# Drift cancellation in an ABBA comparison of two wafers

## Question

Two wafers with copper films, A and B, are compared on one sheet-resistance probe while its stage warms. Four readings are taken at equal spacing $\tau$ in the order A, B, B, A. The mean of the B readings is subtracted from the mean of the A readings.

(a) Find the expected difference when the drift is a quadratic function of time.
(b) Find its variance and its mean squared error.
(c) Show that no other linear weighting that is unbiased under linear drift has a smaller variance, and that none removes the quadratic term.
(d) Find the bias for the order A, B, A, B.
(e) Find the effect of repeated blocks and of a reversed block.
(f) Treat a linear drift that multiplies the readings.
(g) Evaluate a set of readings.

## Premises and conventions

The readings are taken at $t_i=t_1+(i-1)\tau$ with $i=1,\dots,4$ and $\tau>0$. Each one is

$$y_i=R_{w(i)}+d(t_i)+\varepsilon_i ,\tag{1}$$

where $w(i)$ is the wafer on the stage, $R_A$ and $R_B$ are fixed sheet resistances, and $d(t)$ is a drift common to both wafers. The noise terms $\varepsilon_i$ are independent, with mean zero and variance $\sigma^2$. The drift is

$$d(t)=a+bt+ct^2 .\tag{2}$$

The quantity sought is $\delta=R_A-R_B$, and its estimator is

$$D=\frac{y_1+y_4}{2}-\frac{y_2+y_3}{2}.\tag{3}$$

A positive $D$ therefore means that wafer A reads higher. Bias means $E[D]-\delta$. Part (f) replaces the additive drift in (1) by a multiplicative one; all other parts use (1).

## Solution

### (a) Expected difference

Measure time from the centre of the block, $\bar t=t_1+\tfrac32\tau$, and put $x=t-\bar t$. The four readings then lie at

$$x_1=-\tfrac32\tau,\quad x_2=-\tfrac12\tau,\quad x_3=\tfrac12\tau,\quad x_4=\tfrac32\tau .$$

Substituting $t=\bar t+x$ in (2) gives

$$d=\alpha+\beta x+cx^2,\qquad \alpha=a+b\bar t+c\bar t^{\,2},\qquad \beta=b+2c\bar t .\tag{4}$$

The coefficient $c$ is unchanged by the shift, and $\beta$ is the slope of the drift at the block centre. The three terms of (4) are now averaged over the readings of each wafer.

| Drift term | Mean over A | Mean over B | A minus B |
|---|---|---|---|
| $\alpha$ | $\alpha$ | $\alpha$ | $0$ |
| $\beta x$ | $0$ | $0$ | $0$ |
| $cx^2$ | $\tfrac94c\tau^2$ | $\tfrac14c\tau^2$ | $2c\tau^2$ |

The linear term vanishes because the two A readings lie symmetrically about the centre, and so do the two B readings. The quadratic term survives because the A readings lie farther from the centre.

The wafer terms in (3) contribute $R_A-R_B=\delta$, and the noise has mean zero. Hence

$$\boxed{E[D]=\delta+2c\tau^2}\tag{5}$$

Constant and linear drift leave no bias. The quadratic drift leaves $2c\tau^2$, whatever the starting time $t_1$. If the difference is taken as B minus A, the bias changes sign.

### (b) Variance and mean squared error

The sheet resistances and the drift are not random, so the random part of $D$ is

$$D-E[D]=\tfrac12\left(\varepsilon_1-\varepsilon_2-\varepsilon_3+\varepsilon_4\right).$$

For independent terms the variances add, each multiplied by the square of its weight:

$$\boxed{\operatorname{Var}D=4\left(\tfrac12\right)^2\sigma^2=\sigma^2}\tag{6}$$

The difference of the two means thus has the same variance as a single reading.

To find the mean squared error, split the error into its random part and its bias:

$$D-\delta=(D-E[D])+2c\tau^2 .$$

On squaring and averaging, the cross term vanishes because $D-E[D]$ has mean zero. Therefore

$$E\left[(D-\delta)^2\right]=\sigma^2+4c^2\tau^4 .\tag{7}$$

For $c\neq0$ the two contributions are equal when $2|c|\tau^2=\sigma$, which is at the spacing

$$\tau_*=\sqrt{\frac{\sigma}{2|c|}} .\tag{8}$$

For $\tau<\tau_*$ the noise contributes more to (7), and for $\tau>\tau_*$ the bias contributes more.

### (c) Other weightings of the same readings

Consider any linear estimator $L=\sum_i w_iy_i$ with fixed weights. First let $c=0$ and require $E[L]=R_A-R_B$ for all values of $R_A$, $R_B$, $\alpha$ and $\beta$. Comparing the coefficients of $R_A$ and $R_B$ gives

$$w_1+w_4=1,\qquad w_2+w_3=-1 .\tag{9}$$

The sum of all weights is then zero, so $\alpha$ cancels. The coefficient of $\beta$ must also vanish:

$$-3w_1-w_2+w_3+3w_4=0 .\tag{10}$$

Conditions (9) are met by writing

$$w_1=\tfrac12-p,\quad w_4=\tfrac12+p,\quad w_2=-\tfrac12-q,\quad w_3=-\tfrac12+q .$$

Condition (10) becomes $6p+2q=0$, so $q=-3p$. One free parameter $p$ remains. The variance of $L$ is

$$\operatorname{Var}L=\sigma^2\sum_iw_i^2=\sigma^2\left(1+2p^2+2q^2\right)=\sigma^2\left[1+2p^2+2(3p)^2\right].\tag{11}$$

Its minimum is at $p=0$, which gives the weights of (3). Thus $D$ has the smallest variance among the linear estimators that are unbiased under constant and linear drift.

Now restore the quadratic drift. By (9), its contribution to $E[L]$ is

$$c\tau^2\left[\tfrac94(w_1+w_4)+\tfrac14(w_2+w_3)\right]=c\tau^2\left(\tfrac94-\tfrac14\right)=2c\tau^2 .\tag{12}$$

This does not depend on $p$. Every estimator in the family has the same quadratic bias, so reweighting the four readings cannot remove it. A correction needs a value of $c$ from another source, or further readings.

### (d) The order A, B, A, B

With the same four times, the A readings now lie at $x_1$ and $x_3$, and the B readings at $x_2$ and $x_4$. The means of $x$ are $-\tfrac12\tau$ for A and $+\tfrac12\tau$ for B. The mean of $x^2$ is

$$\tfrac12\left(\tfrac94+\tfrac14\right)\tau^2=\tfrac54\tau^2$$

for both wafers. The quadratic term in (4) therefore cancels, while the linear term does not:

$$\text{bias}_{ABAB}=-\beta\tau .\tag{13}$$

The variance is again $\sigma^2$, since the four weights still have magnitude $\tfrac12$. By (5) and (13), the ABBA order has the smaller bias in magnitude when $2|c|\tau<|\beta|$.

The slope $\beta$ can be estimated from the ABBA readings themselves by

$$\hat\beta=\frac{1}{5\tau}\left(-\tfrac32y_1-\tfrac12y_2+\tfrac12y_3+\tfrac32y_4\right).\tag{14}$$

The weights on A sum to zero, and so do those on B; hence $R_A$, $R_B$ and $\alpha$ drop out. The weights are odd about the block centre, so the even term $cx^2$ drops out too. The linear term gives

$$\frac{\beta\tau}{5\tau}\left(\tfrac94+\tfrac14+\tfrac14+\tfrac94\right)=\beta .$$

Hence $E[\hat\beta]=\beta$.

### (e) Repeated and reversed blocks

Let $n$ separate ABBA blocks be measured, with (2) holding throughout and all noise terms independent. By (5) every block has the bias $2c\tau^2$, because the starting time does not enter. The average of the $n$ differences has variance $\sigma^2/n$ and the unchanged bias $2c\tau^2$. Repetition in the same order reduces the noise but not the quadratic bias.

In a block of order B, A, A, B the wafers exchange places. The A readings are now the inner pair, so the difference A minus B has the bias

$$\tfrac14c\tau^2-\tfrac94c\tau^2=-2c\tau^2 .$$

Averaging one ABBA difference and one BAAB difference gives

$$E\left[\frac{D_{ABBA}+D_{BAAB}}{2}\right]=\delta,\qquad \operatorname{Var}\left[\frac{D_{ABBA}+D_{BAAB}}{2}\right]=\frac{\sigma^2}{2}.\tag{15}$$

The pause between the two blocks is free, provided that the same quadratic drift holds over both and each has the spacing $\tau$.

### (f) Linear drift of the gain

Suppose instead that warming multiplies the sheet resistance:

$$y_i=R_{w(i)}\left(1+g_0+g_1x_i\right)+\varepsilon_i .$$

The mean of $x$ is zero over the A readings and over the B readings. The term in $g_1$ therefore vanishes for each wafer separately, and

$$E[D]=(1+g_0)(R_A-R_B).\tag{16}$$

A linear gain drift creates no difference between equal wafers. It scales an existing difference by the gain factor at the block centre.

### (g) Numerical illustration

The following made-up readings, listed in the order of measurement, are taken at a spacing of 20 s.

| Wafer | Sheet resistance (mΩ per square) |
|---|---|
| A | 20.401 |
| B | 20.377 |
| B | 20.403 |
| A | 20.471 |

The model assumes additive drift as in (1), a noise standard deviation $\sigma$ of 0.002 mΩ per square, and a drift coefficient $c$ of -5 × 10⁻⁶ mΩ per square per second squared. The results below belong to this model.

**Difference.** The A mean is 20.436 and the B mean is 20.390 mΩ per square. By (3), $D$ is 0.046 mΩ per square.

**Quadratic bias.** The bias given by (5) is -0.004 mΩ per square. Subtracting it from $D$ gives a corrected difference of 0.050 mΩ per square.

With $c$ taken as known, the correction adds no variance, and the standard deviation of the corrected difference remains 0.002 mΩ per square.

**Choice of spacing.** Equation (8) gives $\tau_*$ = 14.1 s. The spacing used is longer, so the bias of the uncorrected difference exceeds its noise standard deviation in magnitude. By (7), the root mean squared error without correction is 0.00447 mΩ per square.

At what spacing does the quadratic bias overtake the noise in the uncorrected difference? The plot shows the root mean squared error from (7) and its two contributions against $\tau$, with $\sigma$ fixed at 0.002 mΩ per square and $c$ at -5 × 10⁻⁶ mΩ per square per second squared. The contributions cross at $\tau_*$; the total error stays close to $\sigma$ at much shorter spacings and approaches the rising bias curve at longer ones.

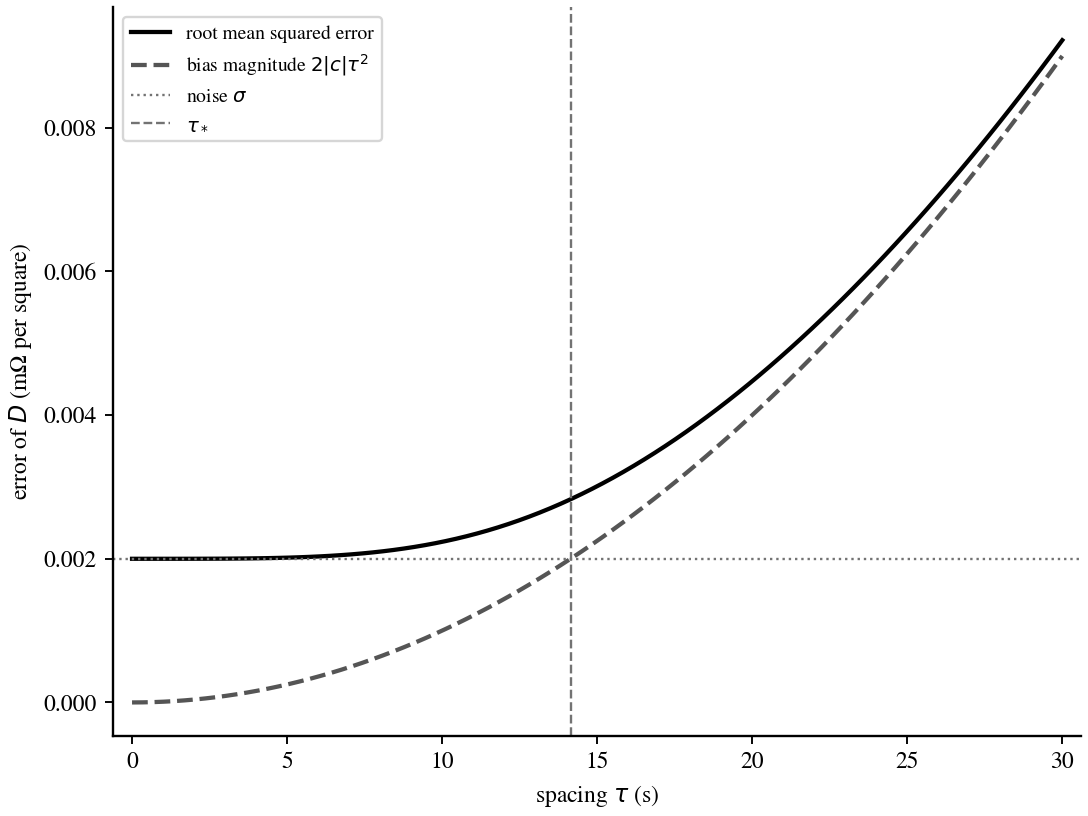

**Choice of order.** Equation (14) gives an estimated drift per reading interval, $\hat\beta\tau$, of 0.0236 mΩ per square. With this slope, (13) predicts a bias of -0.0236 mΩ per square for the order A, B, A, B. Its magnitude is larger than that of the quadratic bias in the ABBA order.

The corrected result is positive: in this model wafer A has the higher sheet resistance, by 0.050 mΩ per square.